# Apparent stress exponent of the hyperbolic-sine creep law

The hyperbolic-sine creep law contains a constant exponent $n$, yet the slope of its logarithmic plot of strain rate against stress varies with stress. This section derives that slope, its limits and bounds, and its consequences for a tensile test in which the strain rate is imposed and the flow stress is the response.

## Premises and conventions

A solder specimen is loaded in uniaxial tension. The symbol $\sigma>0$ denotes the true tensile stress, $\dot\varepsilon$ the true plastic strain rate, $T$ the absolute temperature, $R$ the molar gas constant and $\ln$ the natural logarithm. The premises are:

1. The steady plastic strain rate obeys
$$
\dot\varepsilon = A\,[\sinh(\alpha\sigma)]^{n}\,\exp\!\left(-\frac{Q}{RT}\right). \tag{1}
$$
2. The parameters $A$, $\alpha$, $n$ and $Q$ are positive constants, independent of stress and temperature. $A$ has the unit of a rate, $\alpha$ that of an inverse stress, and $Q$ that of a molar energy; $n$ is a pure number.
3. Stresses and rates are compared at the same temperature, unless a temperature change is stated.
4. In a tensile test the total true strain rate is held constant, and the stress is read on a plateau where $d\sigma/dt=0$. The total rate is the sum of the plastic rate and an elastic rate $(1/E)\,d\sigma/dt$, with a constant Young's modulus $E$.

On the plateau the elastic rate vanishes by premise 4. The imposed rate then equals the plastic rate, and equation (1) links it to the plateau stress. The same law therefore describes a creep test, with $\sigma$ imposed, and the plateau of a tensile test, with $\dot\varepsilon$ imposed.

The **apparent stress exponent** is defined as the local logarithmic slope at fixed temperature,
$$
n_{\mathrm{app}}(\sigma)=\left(\frac{\partial\ln(\dot\varepsilon/\dot\varepsilon_0)}{\partial\ln(\sigma/\sigma_0)}\right)_{T}. \tag{2}
$$
The constant reference values $\dot\varepsilon_0$ and $\sigma_0$ make the arguments of the logarithms dimensionless. They add constants to the logarithms and so drop out of the slope.

## Derivation of the slope

Divide equation (1) by $\dot\varepsilon_0$ and take the logarithm. This is permitted because $\sinh(\alpha\sigma)>0$ for $\sigma>0$:
$$
\ln\frac{\dot\varepsilon}{\dot\varepsilon_0}
=\ln\frac{A}{\dot\varepsilon_0}+n\ln\sinh(\alpha\sigma)-\frac{Q}{RT}. \tag{3}
$$
At fixed temperature the first and last terms are constant. Since $d\ln(\sigma/\sigma_0)=d\sigma/\sigma$, differentiation with respect to $\ln(\sigma/\sigma_0)$ is the operation $\sigma\,\partial/\partial\sigma$. Applied to the middle term, the chain rule gives
$$
n_{\mathrm{app}}
=\sigma\,n\,\frac{1}{\sinh(\alpha\sigma)}\,\frac{d\sinh(\alpha\sigma)}{d\sigma}
=\sigma\,n\,\frac{\alpha\cosh(\alpha\sigma)}{\sinh(\alpha\sigma)}.
$$
With the reduced stress $x=\alpha\sigma$, the result is
$$
\boxed{\,n_{\mathrm{app}}=n\,\alpha\sigma\coth(\alpha\sigma)=n\,x\coth x\,} \tag{4}
$$
Neither $A$ nor $Q$ appears. At a given stress the apparent exponent is thus independent of temperature under premise 2.

## Low and high stress

**Low stress.** The power series of the hyperbolic functions give
$$
x\coth x=\frac{x\cosh x}{\sinh x}
=\frac{1+x^2/2+O(x^4)}{1+x^2/6+O(x^4)}
=1+\frac{x^2}{3}+O(x^4).
$$
Hence
$$
n_{\mathrm{app}}=n\left[1+\frac{(\alpha\sigma)^2}{3}+O\big((\alpha\sigma)^4\big)\right]\to n
\qquad(\alpha\sigma\to0). \tag{5}
$$
In the same limit $\sinh x/x\to1$, so the creep law approaches the power law $A\alpha^n\sigma^n e^{-Q/RT}$, whose logarithmic slope is $n$.

**High stress.** Write the hyperbolic cotangent in exponentials:
$$
\coth x=\frac{e^{x}+e^{-x}}{e^{x}-e^{-x}}
=\frac{e^{2x}+1}{e^{2x}-1}
=1+\frac{2}{e^{2x}-1}.
$$
Multiplication by $nx$ gives
$$
n_{\mathrm{app}}=n\alpha\sigma+\frac{2n\alpha\sigma}{e^{2\alpha\sigma}-1}. \tag{6}
$$
The second term tends to zero as $\alpha\sigma\to\infty$, because the exponential grows faster than its linear numerator. The difference between $n_{\mathrm{app}}$ and $n\alpha\sigma$ therefore vanishes, and their ratio, $\coth(\alpha\sigma)$, tends to one.

The high-stress result is a growing asymptote and not a constant exponent. Its origin is visible in $\sinh x=\tfrac12e^x(1-e^{-2x})$. For large $x$ the bracket tends to one, and the creep law approaches
$$
\dot\varepsilon\simeq A\,2^{-n}e^{n\alpha\sigma}e^{-Q/RT}.
$$
The logarithm of this rate is linear in $\sigma$, so the operation $\sigma\,\partial/\partial\sigma$ returns $n\alpha\sigma$.

The two asymptotes $n$ and $n\alpha\sigma$ intersect at $\sigma=1/\alpha$. There equation (4) gives $n_{\mathrm{app}}=n\coth1$, which is 1.31 times $n$.

The plot below shows $n_{\mathrm{app}}/n$ against the reduced stress $\alpha\sigma$, together with the two asymptotes divided by $n$; in this form it holds for every choice of $n$ and $\alpha$. The full result leaves the low-stress limit gradually, passes above the crossing of the asymptotes and then approaches the rising line.

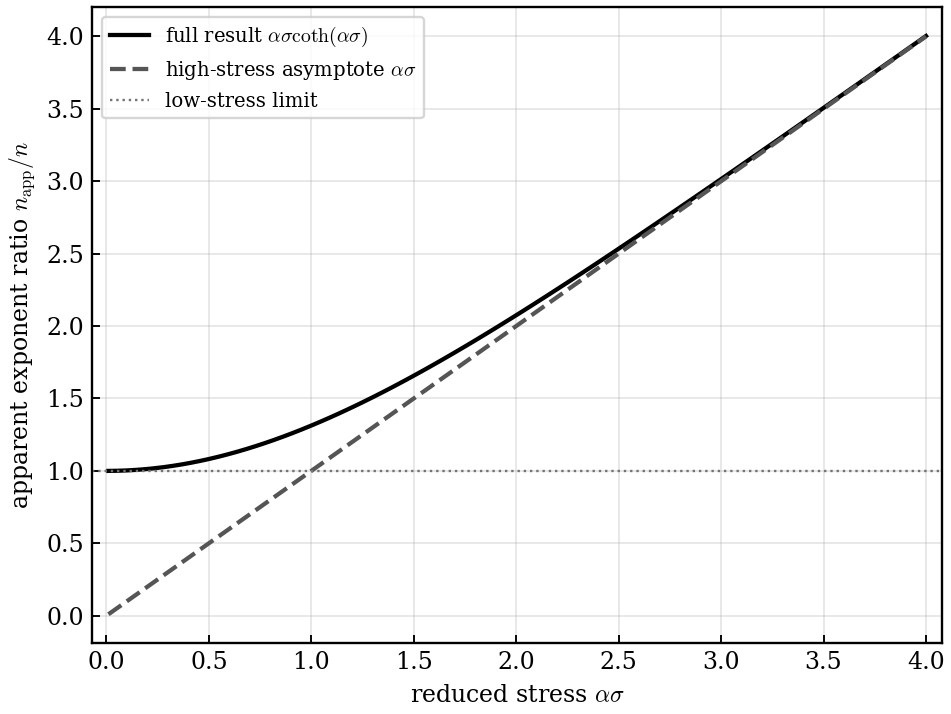

## Bounds and monotonic growth

The slope can be enclosed at every positive stress. For a lower bound, consider $g(x)=x\cosh x-\sinh x$. It satisfies $g(0)=0$ and $g'(x)=x\sinh x>0$ for $x>0$. Thus $x\cosh x>\sinh x$, and so $x\coth x>1$. Equation (6) also shows that $x\coth x>x$, since its second term is positive.

For an upper bound, the series of the exponential gives $e^{2x}-1>2x$ for $x>0$. The second term in equation (6) is therefore smaller than $n$. Together these results read
$$
n\max(1,\alpha\sigma)<n_{\mathrm{app}}<n(1+\alpha\sigma). \tag{7}
$$

To find how the slope changes with stress, differentiate $x\coth x$:
$$
\frac{d}{dx}(x\coth x)=\coth x-\frac{x}{\sinh^2x}
=\frac{\sinh x\cosh x-x}{\sinh^2x}
=\frac{\sinh2x-2x}{2\sinh^2x}>0. \tag{8}
$$
The last step uses $\sinh y>y$ for $y>0$, which follows from the positive terms in the series of $\sinh y$. The apparent exponent therefore rises strictly with stress, from the limit $n$ without an upper limit.

It follows that, if $n$ is known, a measured local slope larger than $n$ determines one value of $\alpha\sigma$. A local slope equal to or smaller than $n$ at positive stress contradicts the premises.

## The slope at an imposed strain rate

In a tensile test the strain rate is the controlled variable. Define the dimensionless quantity
$$
u=\left[\frac{\dot\varepsilon}{A}\exp\!\left(\frac{Q}{RT}\right)\right]^{1/n}. \tag{9}
$$
Equation (1) then becomes $u=\sinh(\alpha\sigma)$, and the plateau stress is
$$
\sigma=\frac1\alpha\operatorname{arsinh}u. \tag{10}
$$
Because $\cosh x=\sqrt{1+\sinh^2x}$, the cotangent is $\coth x=\sqrt{1+u^2}/u$. Substitution into equation (4) gives
$$
n_{\mathrm{app}}=n\,\frac{\sqrt{1+u^2}}{u}\operatorname{arsinh}u. \tag{11}
$$
At fixed temperature a faster test has a larger $u$, hence a larger plateau stress by equation (10) and a larger apparent exponent by equation (8).

The strain-rate sensitivity of the plateau stress is the inverse slope,
$$
m=\left(\frac{\partial\ln(\sigma/\sigma_0)}{\partial\ln(\dot\varepsilon/\dot\varepsilon_0)}\right)_T
=\frac1{n_{\mathrm{app}}}
=\frac{\tanh(\alpha\sigma)}{n\alpha\sigma}. \tag{12}
$$
The inversion is valid because $n_{\mathrm{app}}>0$. Since $n_{\mathrm{app}}$ rises with stress, $m$ falls as the test becomes faster.

## Finite intervals and extrapolation

Two tests at the same temperature, with stresses $\sigma_1<\sigma_2$ and rates $\dot\varepsilon_1<\dot\varepsilon_2$, yield a secant exponent. Integration of definition (2) relates it to the local one:
$$
n_{\mathrm{sec}}=\frac{\ln(\dot\varepsilon_2/\dot\varepsilon_1)}{\ln(\sigma_2/\sigma_1)}
=\frac{1}{\ln(\sigma_2/\sigma_1)}\int_{\sigma_1}^{\sigma_2}n_{\mathrm{app}}(\sigma)\,\frac{d\sigma}{\sigma}. \tag{13}
$$
The secant exponent is the average of the local exponent over logarithmic stress. Because the local exponent rises strictly, this average lies between its values at $\sigma_1$ and $\sigma_2$.

A different procedure takes the local exponent at one stress $\sigma_a$ and treats it as constant. The resulting tangent power law is
$$
\dot\varepsilon_{\mathrm{tan}}(\sigma)=\dot\varepsilon_a\left(\frac{\sigma}{\sigma_a}\right)^{n_a},
\qquad n_a=n_{\mathrm{app}}(\sigma_a),\quad \dot\varepsilon_a=\dot\varepsilon(\sigma_a). \tag{14}
$$
In logarithmic coordinates this is the tangent to the creep curve at $\sigma_a$. The creep curve is strictly convex there and elsewhere, since its slope increases with $\ln\sigma$. A strictly convex curve lies above its tangent except at the point of contact, and therefore
$$
\dot\varepsilon(\sigma)>\dot\varepsilon_{\mathrm{tan}}(\sigma)
\qquad(\sigma\ne\sigma_a). \tag{15}
$$
The tangent power law underestimates the rate of the hyperbolic-sine law on both sides of the fitted stress. From equations (1) and (14), the factor is
$$
\frac{\dot\varepsilon(\sigma)}{\dot\varepsilon_{\mathrm{tan}}(\sigma)}
=\left[\frac{\sinh(\alpha\sigma)}{\sinh(\alpha\sigma_a)}\right]^n
\left(\frac{\sigma_a}{\sigma}\right)^{n_a}. \tag{16}
$$

For a rate changed from $\dot\varepsilon_a$ to $r\dot\varepsilon_a$, with $r>0$ and $r\ne1$, equation (10) gives the new plateau stress
$$
\sigma_b=\frac1\alpha\operatorname{arsinh}\!\left[r^{1/n}\sinh(\alpha\sigma_a)\right]. \tag{17}
$$
Inequality (15), evaluated at $\sigma_b$, reads $r\dot\varepsilon_a>\dot\varepsilon_a(\sigma_b/\sigma_a)^{n_a}$. Taking the positive root gives $\sigma_b<\sigma_a r^{1/n_a}$. The tangent power law therefore overestimates the new plateau stress.

## Effect of a temperature difference

The slope in equation (2) requires equal temperatures. Now let neighbouring plateau states differ slightly in both stress and temperature. Differentiation of equation (3) gives
$$
d\ln\frac{\dot\varepsilon}{\dot\varepsilon_0}
=n_{\mathrm{app}}\frac{d\sigma}{\sigma}+\frac{Q}{RT}\frac{dT}{T}. \tag{18}
$$
The sign of the second term is positive because $d(-Q/RT)=Q\,dT/(RT^2)$. Division by $d\sigma/\sigma$ shows that a series of tests with unequal temperatures has the slope
$$
n_{\mathrm{app}}+\frac{Q}{RT}\,\frac{\sigma}{T}\frac{dT}{d\sigma},
$$
where $dT/d\sigma$ is taken along the series. If the specimens with the higher plateau stress are also warmer, this derivative is positive and the uncorrected slope exceeds $n_{\mathrm{app}}$.

At equal imposed rates the left side of equation (18) is zero. The plateau stress then changes with temperature as
$$
\left(\frac{\partial\sigma}{\partial T}\right)_{\dot\varepsilon}
=-\frac{\sigma Q}{n_{\mathrm{app}}RT^2}. \tag{19}
$$
A larger apparent exponent reduces the magnitude of this change at given $\sigma$, $Q$ and $T$.

## Numerical illustration: a fast tensile test on a model SAC387 solder

Consider a model solder of the SAC387 kind at 298 K with a plateau stress of 40 MPa in a fast tensile test. The following parameters are assumed for the model: $\alpha=$ 0.05 MPa$^{-1}$, $n=$ 5, $A=$ 10⁴ s$^{-1}$ and $Q=$ 50 kJ/mol. All results below belong to this model and are not measured properties of the alloy.

The reduced stress is $\alpha\sigma=$ 2, and its hyperbolic cotangent is 1.037. Equation (4) gives
$$
n_{\mathrm{app}}=n\,\alpha\sigma\coth(\alpha\sigma),
$$
with the value **10.4**. The high-stress asymptote $n\alpha\sigma$ is 10, so the local exponent exceeds it by 3.7 percent. The asymptotes cross at 20 MPa, below the plateau stress of the test.

Equation (1) gives the imposed rate that belongs to this plateau, 0.0108 s$^{-1}$. The strain-rate sensitivity from equation (12) is 0.0964.

For comparison, take a slow test at the same temperature with a plateau stress of 10 MPa:

| Quantity | Slow test | Fast test |
|---|---:|---:|
| Plateau stress (MPa) | 10 | 40 |
| Reduced stress $\alpha\sigma$ | 0.500 | 2 |
| Strain rate (s$^{-1}$) | 6.62 × 10⁻⁷ | 0.0108 |
| Apparent exponent | 5.41 | 10.4 |

The secant exponent between the two tests is 7.00. It lies between the two local exponents, as equation (13) requires. If the local exponent of the fast test is instead held constant down to the lower stress, equation (14) predicts a rate of 6.14 × 10⁻⁹ s$^{-1}$. By equation (16), the hyperbolic-sine law gives a rate larger by a factor of 108.

Next, raise the imposed rate of the fast test by a factor of 10 at the same temperature. Equation (17) gives a new plateau stress of 49.0 MPa, while the tangent power law gives 49.9 MPa. The overestimate has the sign derived from inequality (15).

Finally, equation (19) gives a temperature slope of −0.261 MPa/K at the original imposed rate. The fast test of the model thus has a local exponent of 10.4, although the constant $n$ in its creep law is 5.